Dear colleague,

You want to know how strongly a rim-shifted grating feeds each diffraction order, and which rim width extinguishes the zero order. Both follow from one Fourier integral. I derive it below, work out what the zero-order null does to the image, and put in the numbers of your i-line grating at the end.

\section*{Premises and conventions}

The grating has pitch $p$ along $x$ and is uniform along the other direction. Each period holds a clear space of width $w>0$, centred on $x=0$. On each side of it lies a rim of width $b\ge 0$ with full transmission and a phase shift of $\pi$. The rest of the period is opaque. The pattern fits into the period if
\begin{equation}
w+2b\le p .
\label{eq:fit}
\end{equation}
All lengths are quoted at wafer scale, that is, as mask lengths divided by the reduction factor $M$ of the lens.

The mask is thin and the field is scalar: a plane wave of unit amplitude at normal incidence leaves the mask multiplied by a local transmission $t(x)$. Since $e^{i\pi}=e^{-i\pi}=-1$, the sign convention for the phase does not matter, and within one period
\begin{equation}
t(x)=
\begin{cases}
+1, & |x|<w/2,\\
-1, & w/2<|x|<w/2+b,\\
0, & w/2+b<|x|\le p/2 .
\end{cases}
\label{eq:t}
\end{equation}

The amplitude of order $n$ is the Fourier coefficient
\begin{equation}
c_n=\frac1p\int_{-p/2}^{p/2}t(x)\,e^{-2\pi i n x/p}\,dx ,
\qquad
t(x)=\sum_{n=-\infty}^{\infty}c_n\,e^{2\pi i n x/p}.
\label{eq:cn}
\end{equation}
With this normalisation a fully clear mask has $c_0=1$ and no other order.

To find the direction of order $n$, take index 1 on both sides of the lens and vacuum wavelength $\lambda$. At the mask the period is $Mp$, so the order has transverse wavenumber $2\pi n/(Mp)$. Setting this equal to $(2\pi/\lambda)\sin\theta$ gives $\sin\theta=n\lambda/(Mp)$. A lens that obeys the sine condition multiplies this sine by $M$, so on the wafer side
\begin{equation}
\sin\theta_n=\frac{n\lambda}{p}.
\label{eq:angle}
\end{equation}

\section*{The order amplitudes}

The three-level profile can be written with two simple windows. Let $W_a(x)$ equal 1 for $|x|<a/2$ and 0 elsewhere in the period. Then
\begin{equation}
t(x)=2W_w(x)-W_{w+2b}(x).
\label{eq:windows}
\end{equation}
To verify this, go through the regions. In the clear space both windows are open and the right side is $2-1=1$. In the rims the wide window alone is open, which gives $-1$. In the opaque part both are closed, which gives 0. These are the values in (\ref{eq:t}).

Each window is even in $x$, so the sine part of the exponential integrates to zero. For $n\neq0$ the cosine part gives
\begin{equation}
\frac1p\int_{-a/2}^{a/2}\cos\frac{2\pi n x}{p}\,dx
=\frac1p\,\frac{p}{2\pi n}\,2\sin\frac{\pi n a}{p}
=\frac{\sin(\pi n a/p)}{\pi n}.
\label{eq:onewindow}
\end{equation}
For $n=0$ the integrand is 1 and the result is $a/p$, which is also the limit of (\ref{eq:onewindow}) as $n\to0$.

Insert $a=w$ with weight $2$ and $a=w+2b$ with weight $-1$, as (\ref{eq:windows}) prescribes:
\begin{equation}
c_n=\frac{2\sin(\pi n w/p)-\sin\!\big(\pi n(w+2b)/p\big)}{\pi n},
\qquad n\neq0,
\label{eq:orders}
\end{equation}
\begin{equation}
c_0=\frac{2w-(w+2b)}{p}=\frac{w-2b}{p}.
\label{eq:zero}
\end{equation}
The amplitudes are real, and $c_{-n}=c_n$ because numerator and denominator both change sign with $n$.

The orders also satisfy a power balance. Parseval's theorem, applied to the square-integrable function $t$, states that
\begin{equation}
\sum_{n=-\infty}^{\infty}c_n^2=\frac1p\int_{-p/2}^{p/2}|t(x)|^2dx=\frac{w+2b}{p},
\label{eq:parseval}
\end{equation}
since $|t|^2=1$ in the space and in both rims. Widening the rims therefore raises the total transmitted power, while for $b<w/2$ it lowers the power in the zero order.

\section*{The zero-order null}

Equation (\ref{eq:zero}) is the area of the clear space minus the area of the two rims, per period. It is linear in $b$ and has the single root
\begin{equation}
b_0=\frac w2 .
\label{eq:null}
\end{equation}
For narrower rims the zero order has the phase of the clear space; for wider rims it has the phase of the rims.

The null must also fit into the period. With $b=b_0$, condition (\ref{eq:fit}) becomes $2w\le p$, so the null can be reached if and only if
\begin{equation}
w\le\frac p2 .
\label{eq:reach}
\end{equation}
If $w>p/2$, the widest rim that fits is $b=(p-w)/2$, and it leaves $c_0=(2w-p)/p>0$.

At the null the other orders simplify. Write $\phi_n=\pi n w/p$. Then $\sin2\phi_n=2\sin\phi_n\cos\phi_n$ and $1-\cos\phi_n=2\sin^2(\phi_n/2)$ turn (\ref{eq:orders}) into
\begin{equation}
c_n\Big|_{b=w/2}=\frac{2\sin\phi_n\,(1-\cos\phi_n)}{\pi n}
=\frac{4}{\pi n}\,\sin\phi_n\,\sin^2\frac{\phi_n}{2}.
\label{eq:atnull}
\end{equation}
For $n=1$ and $0<w\le p/2$ the angle $\phi_1$ lies between 0 and $\pi/2$, so $c_1>0$: the first orders survive wherever the null can be reached.

\section*{What the rim does to the first order}

Subtract the value at $b=0$ from (\ref{eq:orders}) with $n=1$, and use $\sin A-\sin B=2\cos\frac{A+B}{2}\sin\frac{A-B}{2}$:
\begin{equation}
c_1(b)-c_1(0)=\frac{\sin(\pi w/p)-\sin(\pi(w+2b)/p)}{\pi}
=-\frac2\pi\cos\frac{\pi(w+b)}{p}\,\sin\frac{\pi b}{p}.
\label{eq:change}
\end{equation}
For $b>0$, condition (\ref{eq:fit}) gives $b<p/2$ and $w+b<p$, so the last sine is positive and the cosine decides the sign. The rim lowers the signed value of $c_1$ if $w+b<p/2$, raises it if $w+b>p/2$, and leaves it unchanged if
\begin{equation}
w+b=\frac p2 .
\label{eq:unchanged}
\end{equation}
At this last setting the rim alters the balance between zero and first order through $c_0$ alone. Since $c_1(0)=\sin(\pi w/p)/\pi$ is positive, raising $c_1$ strengthens the first order. Lowering $c_1$ weakens it as long as $c_1(b)>-c_1(0)$, which by (\ref{eq:orders}) means $\sin(\pi(w+2b)/p)<3\sin(\pi w/p)$.

\section*{The three-beam image}

Let the lens be in focus and free of aberrations, and let it pass all orders inside its numerical aperture $\mathrm{NA}$ with the same complex factor, normalised to 1. By (\ref{eq:angle}) the orders $0$ and $\pm1$ pass, and all others are blocked, if
\begin{equation}
\frac{\lambda}{p}<\mathrm{NA}<\frac{2\lambda}{p}.
\label{eq:na}
\end{equation}
The image amplitude is then the part of the series (\ref{eq:cn}) with $|n|\le1$. With $c_{-1}=c_1$ the intensity, in units of that behind a fully clear mask, is
\begin{equation}
I(x)=\Big[c_0+2c_1\cos\frac{2\pi x}{p}\Big]^2 .
\label{eq:image}
\end{equation}
An inversion of the image by the lens changes nothing, because (\ref{eq:image}) is even in $x$.

The intensity at the centre of the space and that midway between two spaces are
\begin{equation}
I(0)=(c_0+2c_1)^2,\qquad I(p/2)=(c_0-2c_1)^2,\qquad I(0)-I(p/2)=8c_0c_1 .
\label{eq:peaks}
\end{equation}
For $|c_0|<2c_1$ the amplitude changes sign, and each period contains two dark points at $x=\pm x_d$ with
\begin{equation}
x_d=\frac{p}{2\pi}\arccos\!\Big(-\frac{c_0}{2c_1}\Big).
\label{eq:dark}
\end{equation}
Between the dark points of neighbouring spaces lies a secondary maximum of height $I(p/2)$. If $c_0$ is lowered towards zero at fixed $c_1$, the main maximum falls and the secondary one rises.

At the null they become equal. Setting $c_0=0$ in (\ref{eq:image}) gives
\begin{equation}
I(x)=4c_1^2\cos^2\frac{2\pi x}{p}=2c_1^2\Big[1+\cos\frac{4\pi x}{p}\Big],
\label{eq:half}
\end{equation}
whose period is $p/2$. In this image the null thus doubles the number of bright lines. To print one line per space, you must keep $c_0$ different from zero.

\section*{Your grating in numbers}

Your pitch is $p=1200$~nm, the space $w=500$~nm and the rim $b=100$~nm. For the lens I assume a wavelength of 365~nm and a numerical aperture of 0.5. Then $\lambda/p=0.304$ and $2\lambda/p=0.608$, so (\ref{eq:na}) holds and the image is formed by three beams.

The pattern occupies $w+2b=700$~nm of the period, so it fits. Equations (\ref{eq:zero}) and (\ref{eq:orders}) give
\begin{equation}
c_0=0.250,\qquad c_1=0.307.
\end{equation}
The sum $w+b=600$~nm equals half the pitch. Your grating therefore meets condition (\ref{eq:unchanged}), and its first order is as strong as without rims.

The rim width $b$ runs from 0 to the widest rim that fits, 350 nm, in the plot of $c_0$ and $c_1$, with the pitch held at 1200 nm and the space at 500 nm. The zero order falls linearly and changes sign at $b_0=w/2$. The first order dips slightly, regains its rimless value at your rim width, and then grows.

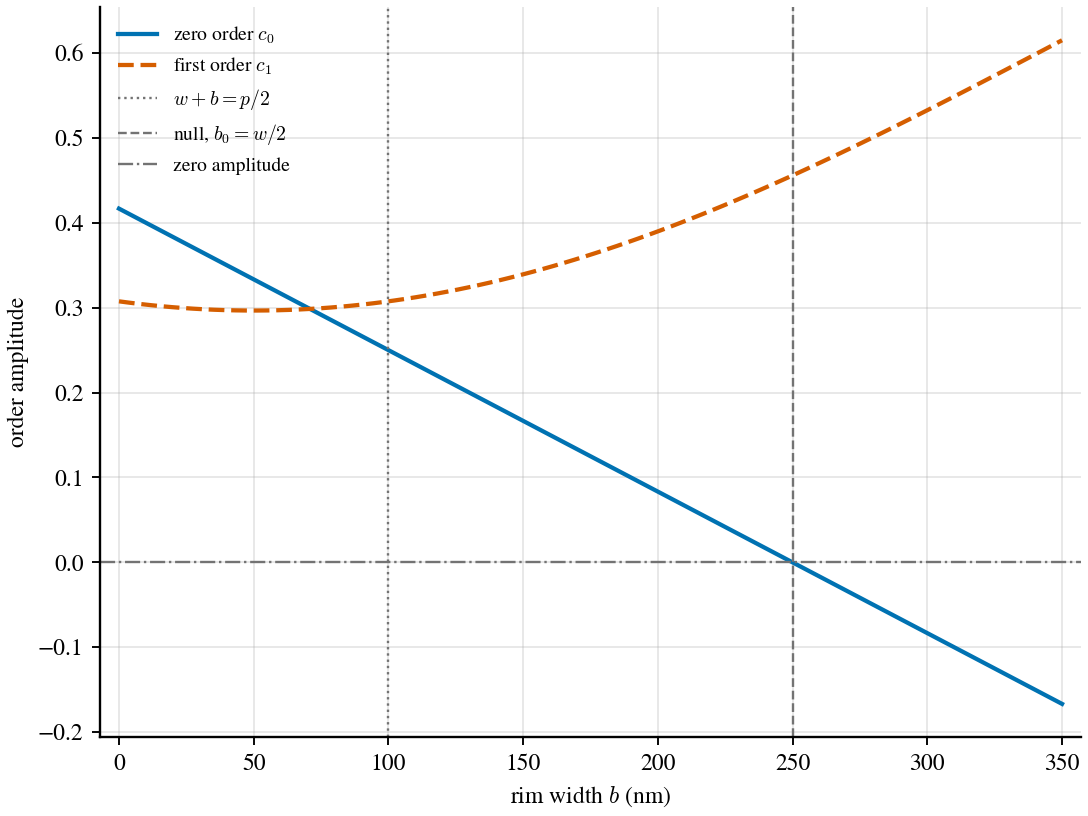

The null requires $b_0=250$~nm. It can be reached, because $2w=1000$~nm is less than the pitch. The table compares three rim widths at the same pitch and space.

\begin{center}
\begin{tabular}{lccc}
\hline
 & no rim & your rim & null \\
\hline
$b$ (nm) & 0 & 100 & 250 \\
$c_0$ & 0.417 & 0.250 & 0 \\
$c_1$ & 0.307 & 0.307 & 0.456 \\
$I(0)$ & 1.06 & 0.748 & 0.831 \\
$I(p/2)$ & 0.0393 & 0.133 & 0.831 \\
$x_d$ (nm) & 442 & 380 & 300 \\
\hline
\end{tabular}
\end{center}

Your rim moves each dark point towards the space by 62.2~nm. In return, the secondary maximum between the spaces rises from 0.0393 to 0.133 of the clear-field intensity. Of the power that leaves the mask, the three beams carry the fraction $(c_0^2+2c_1^2)\,p/(w+2b)=0.431$. At the null rim width both maxima reach 0.831, and the bright lines repeat every 600~nm.